Light loading and the third-order intercept of a shunt micromechanical capacitor

I examine the assumption of light loading behind the intercept P₀ = 4kg²/(ωZ₀²C²). With β = ωCZ₀/2, it means β² ≪ 1.

Premises

A lossless, lumped, unbiased parallel-plate capacitor, with rest capacitance C and gap g, shunts a line of real impedance Z₀ matched at both ends. The plate, on a linear spring k, closes the fraction u of the gap, so the capacitance is C/(1 − u). Two tones arrive at ω₁ and ω₂ = ω₁ + Ω, each with peak voltage V₀ and power P = V₀²/(2Z₀). Phasors go as exp(iωt).

I take the plate as too slow to follow the carriers. Its normalized response to the beat is H = 1/[1 − Ω²/Ωₘ² + iΩ/(QΩₘ)], with resonance Ωₘ and quality factor Q. I work to lowest order in u ≪ 1. The intercept P₃ is the P at which the extrapolated transmitted tone and sideband are equal.

Where the assumption enters

The capacitor voltage v is also the transmitted wave. For incident voltage vᵢ, current balance gives

v + (Z₀/2) d/dt[Cv/(1 − u)] = vᵢ. (1)

At each frequency ωₙ this produces a factor 1 + iβₙ, with βₙ = ωₙCZ₀/2. Light loading replaces these factors by 1. I keep them.

First, the tones on the capacitor are Vₙ = V₀/(1 + iβₙ), n = 1, 2. The force Cv²/(2g) then modulates u at Ω with phasor

U = HCV₂V₁*/(2kg²),

where the star means complex conjugation.

Second, the capacitor loads its own sideband. At ω₃ = 2ω₂ − ω₁ the product uv has phasor UV₂/2, so (1) gives

V₃ = −iβ₃UV₂/[2(1 + iβ₃)].

Setting the extrapolated |V₃/V₂| to 1, I find

P₃ = 4kg² √[(1 + β₁²)(1 + β₂²)(1 + β₃²)]/(ω₃Z₀²C²|H|).

For Ω ≪ ω the three frequencies merge into ω:

P₃ = (P₀/|H|)(1 + β²)^(3/2) = (P₀/|H|)(1 + 3β²/2 + 3β⁴/8 + …). (2)

The first correction is 3β²/2 and raises the intercept. Two thirds of it come from the weaker force, one third from the loaded sideband. It contains none of k, Ωₘ and Q, so it multiplies the result below resonance, where H → 1, and the rising 1/|H| far above resonance alike.

Size in the setting

I model the up-state gold bridge by C = 70 fF at 10 GHz, with assumed Z₀ = 50 Ω, k = 10 N/m and g = 2 μm, and H = 1. Then β = 0.110. The first correction is 1.81 percent, and the full factor in (2) is 1.0182, or 0.078 dB. The model's intercept moves from 207.9 W to 211.7 W. Both are extrapolations from small signals.

The full intercept (2) passes through a minimum at β² = 1/2, or 64 GHz, while the light-loading value P₀ keeps falling as 1/ω. I plot both, and P₀ with only its first correction, against carrier frequency for H = 1 and the same C, Z₀, k and g. At 10 GHz the bridge lies well below this minimum, and the three curves nearly coincide.

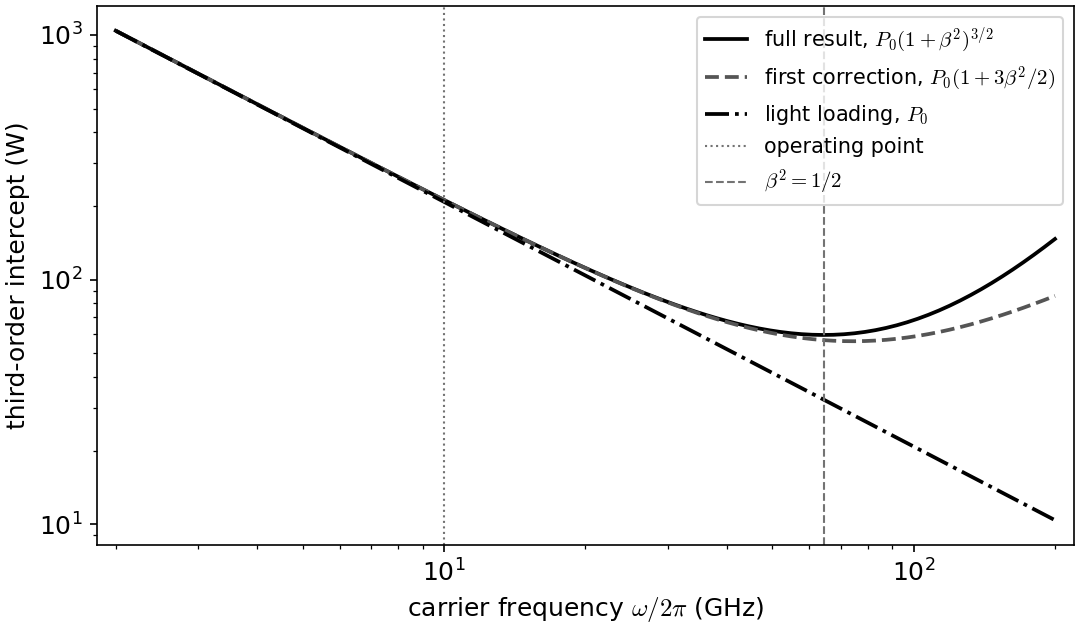

As a check I drop the expansion in u and let Ω → 0. The force balance becomes

u[(1 − u)² + β²] = (CZ₀P/kg²)(1 + cos Ωt),

and the transmission is 1/[1 + iβ/(1 − u)]. Fourier analysis of the transmitted envelope at P = 0.1 mW gives P|V₂/V₃| = 1.0181 P₀, in agreement with (2). Assuming light loading therefore underestimates this bridge's intercept by less than 2 percent.